# Valley-selective circular dichroism of a gapped Dirac band pair

Two bands near the corners $K$ ($\tau=+1$) and $K'$ ($\tau=-1$) of a hexagonal Brillouin zone are described by

$$H=\gamma(\tau k_x\sigma_x+k_y\sigma_y)+\frac{\Delta}{2}\sigma_z,\qquad \gamma=at .$$

Here $a$ is the lattice constant, $t>0$ a hopping energy and $\Delta>0$ the gap. The wavevector $\mathbf k$ is measured from the valley point, and $k=|\mathbf k|$. The basis consists of two fixed Bloch functions of the valley point, the first from the conduction band and the second from the valence band, both with the same spin. The momentum operator in this basis is $\mathbf P=(m_e/\hbar)\nabla_{\mathbf k}H$, with $m_e$ the free-electron mass. Electrons are independent: the Coulomb attraction between electron and hole is left out.

Light travels along $+z$, normal to the layer, with polarisation vectors

$$\boldsymbol\epsilon_\pm=\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2}$$

and time factor $e^{-i\omega t'}$, where $t'$ is time. For $\sigma^+$ light the field rotates counterclockwise for an observer who looks from positive $z$ towards the layer. The matching momentum components are $P_\pm=P_x\pm iP_y$.

## Problem 1: Energies and states

Find the band energies and the normalised eigenvectors of $H$.

**Solution.** Write $\tau k_x+ik_y=k\,e^{i\beta}$, which is possible because $|\tau k_x+ik_y|=k$. Then

$$H=\begin{pmatrix}\Delta/2&\gamma k\,e^{-i\beta}\\ \gamma k\,e^{i\beta}&-\Delta/2\end{pmatrix}.$$

Its trace is zero and its determinant is $-(\Delta^2/4+\gamma^2k^2)$. The energies are therefore $\pm E$ with

$$E=\tfrac12\sqrt{\Delta^2+4\gamma^2k^2}.$$

Define an angle $\theta$ between $0$ and $\pi/2$ by

$$\cos\theta=\frac{\Delta}{2E}=\frac{\Delta}{\sqrt{\Delta^2+4\gamma^2k^2}},\qquad \sin\theta=\frac{\gamma k}{E}.$$

The Hamiltonian becomes

$$H=E\begin{pmatrix}\cos\theta&\sin\theta\,e^{-i\beta}\\ \sin\theta\,e^{i\beta}&-\cos\theta\end{pmatrix},$$

and the half-angle formulas give the eigenvectors

$$|c\rangle=\begin{pmatrix}\cos\frac\theta2\\ e^{i\beta}\sin\frac\theta2\end{pmatrix},\qquad
|v\rangle=\begin{pmatrix}-e^{-i\beta}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

For example, the first component of $H|c\rangle/E$ is $\cos\theta\cos\frac\theta2+\sin\theta\sin\frac\theta2=\cos\frac\theta2$. At the valley point $\theta=0$, and each state is one of the two basis functions. As $k$ grows, $\theta$ grows and the basis functions mix.

## Problem 2: Circular momentum matrix elements

Find $|\langle c|P_\pm|v\rangle|^2$ in both valleys.

**Solution.** The derivatives of $H$ are $\partial H/\partial k_x=\gamma\tau\sigma_x$ and $\partial H/\partial k_y=\gamma\sigma_y$. Hence

$$P_\pm=\frac{m_e\gamma}{\hbar}(\tau\sigma_x\pm i\sigma_y).$$

Introduce the matrices $s_+$, with a single entry 1 at the upper right, and $s_-$, with a single entry 1 at the lower left. Then $\sigma_x=s_++s_-$ and $i\sigma_y=s_+-s_-$, so

$$\tau\sigma_x\pm i\sigma_y=(\tau\pm1)s_++(\tau\mp1)s_- .$$

One of the two terms vanishes in each case:

| Valley | $\tau\sigma_x+i\sigma_y$ | $\tau\sigma_x-i\sigma_y$ |
|---|---|---|
| $K$, $\tau=+1$ | $2s_+$ | $2s_-$ |
| $K'$, $\tau=-1$ | $-2s_-$ | $-2s_+$ |

The eigenvectors of Problem 1 give

$$\langle c|2s_+|v\rangle=2\cos^2\tfrac\theta2=1+\cos\theta,$$

$$\langle c|2s_-|v\rangle=-2e^{-2i\beta}\sin^2\tfrac\theta2=-e^{-2i\beta}(1-\cos\theta).$$

The phase drops out of the squared modulus. Both valleys and both polarisations are then contained in

$$\boxed{|\langle c|P_\pm|v\rangle|^2=\left(\frac{m_e\gamma}{\hbar}\right)^2(1\pm\tau\cos\theta)^2}$$

A change of valley has the same effect as a change of handedness, because the result depends on the product of the two signs.

## Problem 3: Degree of circular polarisation

Define the dichroism of a valley at wavevector $\mathbf k$ by

$$\eta=\frac{|P_+|^2-|P_-|^2}{|P_+|^2+|P_-|^2},$$

where $P_\pm$ stands for the matrix element of Problem 2. Find $\eta$ and its departure from full polarisation near the valley point.

**Solution.** The common prefactor cancels. With $\tau^2=1$, the difference of the squares is $4\tau\cos\theta$ and their sum is $2(1+\cos^2\theta)$. Therefore

$$\boxed{\eta=\frac{2\tau\cos\theta}{1+\cos^2\theta}}$$

At $k=0$, $\cos\theta=1$ and $\eta=\tau$. The departure from this value is

$$1-|\eta|=\frac{(1-\cos\theta)^2}{1+\cos^2\theta}.$$

For $\gamma k\ll\Delta$ the expansion of $\cos\theta$ gives $1-\cos\theta\simeq2\gamma^2k^2/\Delta^2$, and so

$$1-|\eta|\simeq\frac{2\gamma^4k^4}{\Delta^4}.$$

The numerator is a square, so the term of order $k^2$ is absent. The loss of polarisation starts at fourth order in $k$.

## Problem 4: What threefold symmetry fixes

Let $R$ rotate the electron states counterclockwise by $\varphi=2\pi/3$ about an axis normal to the layer, and let $R$ be a symmetry of the crystal. At the valley point take band states with $R|c\rangle=\lambda_c|c\rangle$ and $R|v\rangle=\lambda_v|v\rangle$. Show that $P_+$ and $P_-$ cannot both connect them, without use of the two-band Hamiltonian. Then find which one survives in the two-band model.

**Solution.** The in-plane momentum is a vector, so

$$R^\dagger P_xR=\cos\varphi\,P_x-\sin\varphi\,P_y,\qquad R^\dagger P_yR=\sin\varphi\,P_x+\cos\varphi\,P_y .$$

The circular components follow as $R^\dagger P_\pm R=e^{\pm i\varphi}P_\pm$. Take the matrix element of both sides between $\langle c|$ and $|v\rangle$, and let $R$ act on the states on the left:

$$\lambda_c^*\lambda_v\,\langle c|P_\pm|v\rangle=e^{\pm i\varphi}\langle c|P_\pm|v\rangle .$$

A nonzero element needs $\lambda_c^*\lambda_v=e^{\pm i\varphi}$ with the matching sign. Both elements could be nonzero if $e^{i\varphi}=e^{-i\varphi}$, but for $\varphi=2\pi/3$ these two numbers differ. At most one element survives. If one does, $|\eta|=1$ at the valley point. Symmetry alone does not guarantee that one survives: for $\lambda_c=\lambda_v$ both vanish and $\eta$ is undefined.

In the two-band model the rotation is represented by $R=e^{-i\varphi\tau\sigma_z/2}$, up to a common phase. It satisfies

$$R\,H(\mathbf k)\,R^\dagger=H(\mathbf k'),$$

where $\mathbf k'$ is $\mathbf k$ rotated by $\varphi$. At $k=0$ the eigenvalues are $\lambda_c=e^{-i\varphi\tau/2}$ and $\lambda_v=e^{i\varphi\tau/2}$, so $\lambda_c^*\lambda_v=e^{i\tau\varphi}$. The surviving component is $P_+$ in $K$ and $P_-$ in $K'$, in agreement with Problem 2.

For $k\neq0$ the rotation carries $\mathbf k$ to a different wavevector. The states at $\mathbf k$ are then not eigenstates of $R$, and the argument no longer forces either element to vanish.

## Problem 5: From matrix elements to absorbed light

The valence band is full and the conduction band is empty. The layer is thin and suspended, and the field in it is taken equal to the incident field. Find the absorbed fraction $\mathcal A_\pm$ of $\sigma^\pm$ light for one valley and one spin, to first order in the intensity. Express the dichroism through the photon energy $\hbar\omega$.

**Solution.** For electrons of charge $-e$ the vector potential $\mathbf A$ enters through $\mathbf k\to\mathbf k+e\mathbf A/\hbar$. Since $H$ is linear in $\mathbf k$, the coupling is $(e/\hbar)\mathbf A\cdot\nabla_{\mathbf k}H$. With $\mathbf A=A_0\,\mathrm{Re}(\boldsymbol\epsilon_\pm e^{-i\omega t'})$, the part proportional to $e^{-i\omega t'}$ drives absorption. Its matrix element $M_\pm$ obeys

$$|M_\pm|^2=\frac{e^2A_0^2\gamma^2}{8\hbar^2}(1\pm\tau\cos\theta)^2 .$$

**Resonant states.** Energy conservation requires $\hbar\omega=2E$, which gives

$$\cos\theta=\frac{\Delta}{\hbar\omega},\qquad k=\frac{\sqrt{(\hbar\omega)^2-\Delta^2}}{2\gamma}.$$

The number of band pairs per area with transition energy below $\hbar\omega$ is $\pi k^2/(2\pi)^2=[(\hbar\omega)^2-\Delta^2]/(16\pi\gamma^2)$. Its derivative with respect to $\hbar\omega$ is the joint density of states

$$g=\frac{\hbar\omega}{8\pi\gamma^2}\qquad(\hbar\omega>\Delta).$$

**Absorbed fraction.** Fermi's golden rule gives the absorbed power per area $\hbar\omega\,(2\pi/\hbar)|M_\pm|^2g$. The incident intensity is $\varepsilon_0c\,\omega^2A_0^2/2$. In their quotient $A_0$, $\omega^2$ and $\gamma$ cancel:

$$\mathcal A_\pm=\frac{e^2}{16\varepsilon_0\hbar c}(1\pm\tau\cos\theta)^2=\frac{\pi\alpha}{4}\left(1\pm\tau\frac{\Delta}{\hbar\omega}\right)^2,$$

where $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ is the fine-structure constant. All resonant states share one value of $\cos\theta$, so the dichroism of the absorbed light equals that of Problem 3:

$$\boxed{\eta=\frac{\mathcal A_+-\mathcal A_-}{\mathcal A_++\mathcal A_-}=\frac{2\tau\,\Delta\,\hbar\omega}{(\hbar\omega)^2+\Delta^2}}$$

The hopping energy $t$ and the lattice constant $a$ set the wavevector of the excited carriers, but they do not enter $\eta$ at a given photon energy.

Valley $K$ absorbs more $\sigma^+$ light than valley $K'$ at every photon energy shown, but the difference shrinks as the photon energy rises. The curves give $\mathcal A_+$ for one spin in each valley against $\hbar\omega/\Delta$. From the threshold on, the fraction in $K$ falls from $\pi\alpha$ and that in $K'$ rises from zero, both towards the marked value $\pi\alpha/4$.

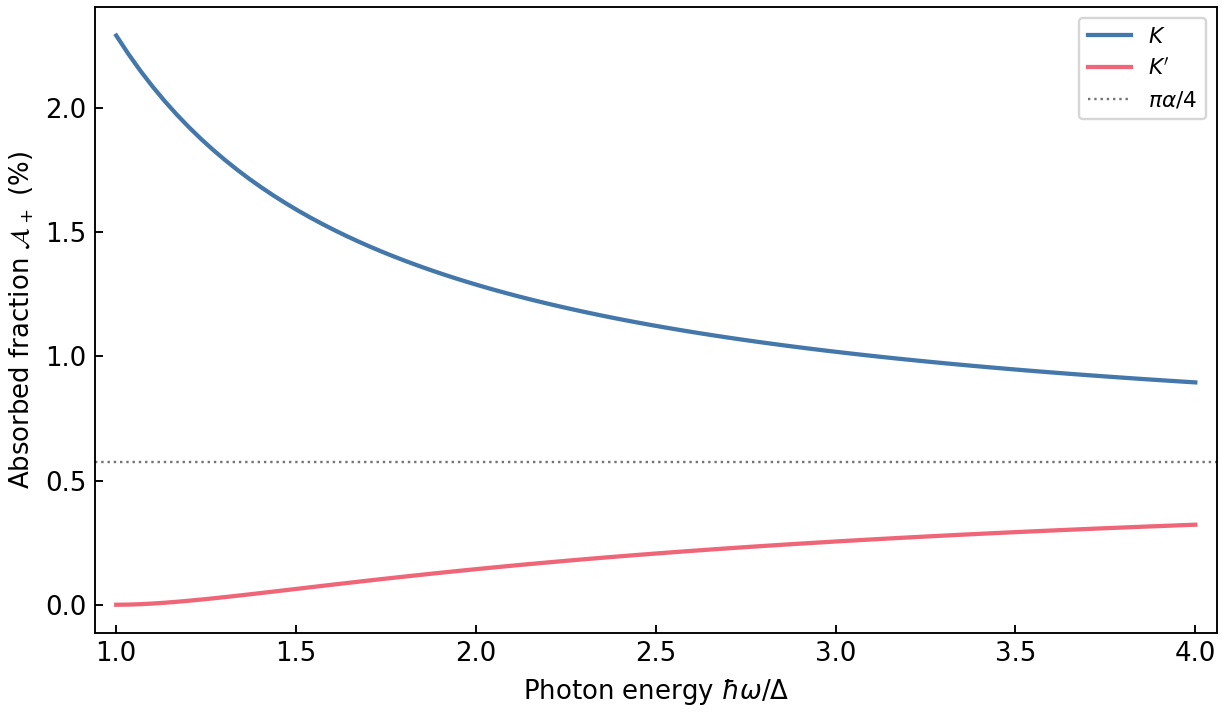

## Problem 6: The A transition of a monolayer MoS$_2$ model

The A transition connects the upper spin branch of the valence band with the conduction state of the same spin. Model it with an assumed gap $\Delta=$ 1.8 eV and an assumed hopping energy $t=$ 1.1 eV. The layer is assumed to have the in-plane lattice constant of bulk 2H MoS$_2$, $a=$ 3.16 Å (compiled value, arXiv:1605.07067).

(a) Find the wavevector, the dichroism and the absorbed fractions for photon energies of 1.85, 1.9 and 2.0 eV.

(b) Find the highest photon energy at which $|\eta|$ is still 0.99.

**Solution.** At fixed spin, a spin-orbit term that is diagonal in the two basis functions adds a constant to each diagonal entry of $H$. The mean of the two constants shifts both bands equally and leaves the eigenvectors unchanged. Their difference is included in $\Delta$. Time reversal supplies the partner pair in $K'$, with opposite spin, the same $\Delta$ and $\tau=-1$. The formulas of Problem 5 therefore apply to the A pair in each valley.

**(a)** The band parameter is $\gamma=at=$ 0.348 eV nm. At the threshold $\hbar\omega=\Delta$, $\sigma^+$ light has $\mathcal A_+=\pi\alpha=$ 2.29 % in $K$ and zero in $K'$. Above the threshold the model gives:

| $\hbar\omega$ (eV) | $k$ (nm$^{-1}$) | $\cos\theta$ | $\eta$ in $K$ | $\mathcal A_+$ in $K$ (%) | $\mathcal A_+$ in $K'$ (%) |
|---|---|---|---|---|---|
| 1.85 | 0.614 | 0.9730 | 0.99962 | 2.23 | 4.19 × 10⁻⁴ |
| 1.9 | 0.875 | 0.9474 | 0.99854 | 2.17 | 0.00159 |
| 2.0 | 1.25 | 0.9000 | 0.99448 | 2.07 | 0.00573 |

In $K'$ the dichroism has the same magnitude and the opposite sign.

The last two columns also give the valley contrast of carriers generated by $\sigma^+$ light. Each absorbed photon creates one electron–hole pair, so the generation rates in the two valleys have the ratio

$$\frac{\mathcal A_+(K)}{\mathcal A_+(K')}=\left(\frac{\hbar\omega+\Delta}{\hbar\omega-\Delta}\right)^2 .$$

At 2.0 eV this ratio is 361. The normalised difference of the two rates equals $\eta$ in $K$, because a change of valley acts like a change of handedness.

**(b)** Put $y=\hbar\omega/\Delta$, so that $|\eta|=2y/(1+y^2)$. The derivative $2(1-y^2)/(1+y^2)^2$ is negative for $y>1$, and $|\eta|$ falls steadily above the threshold. The equation $|\eta|y^2-2y+|\eta|=0$ has one root with $y>1$:

$$\hbar\omega=\Delta\,\frac{1+\sqrt{1-\eta^2}}{|\eta|}.$$

For $|\eta|=$ 0.99 the limit is 2.07 eV, which lies 275 meV above the gap. The resonant wavevector there is 1.48 nm$^{-1}$. Within this window, $\sigma^+$ light generates A-pair carriers predominantly in $K$ and $\sigma^-$ light generates them predominantly in $K'$, with a valley contrast of at least 0.99 at the moment of absorption.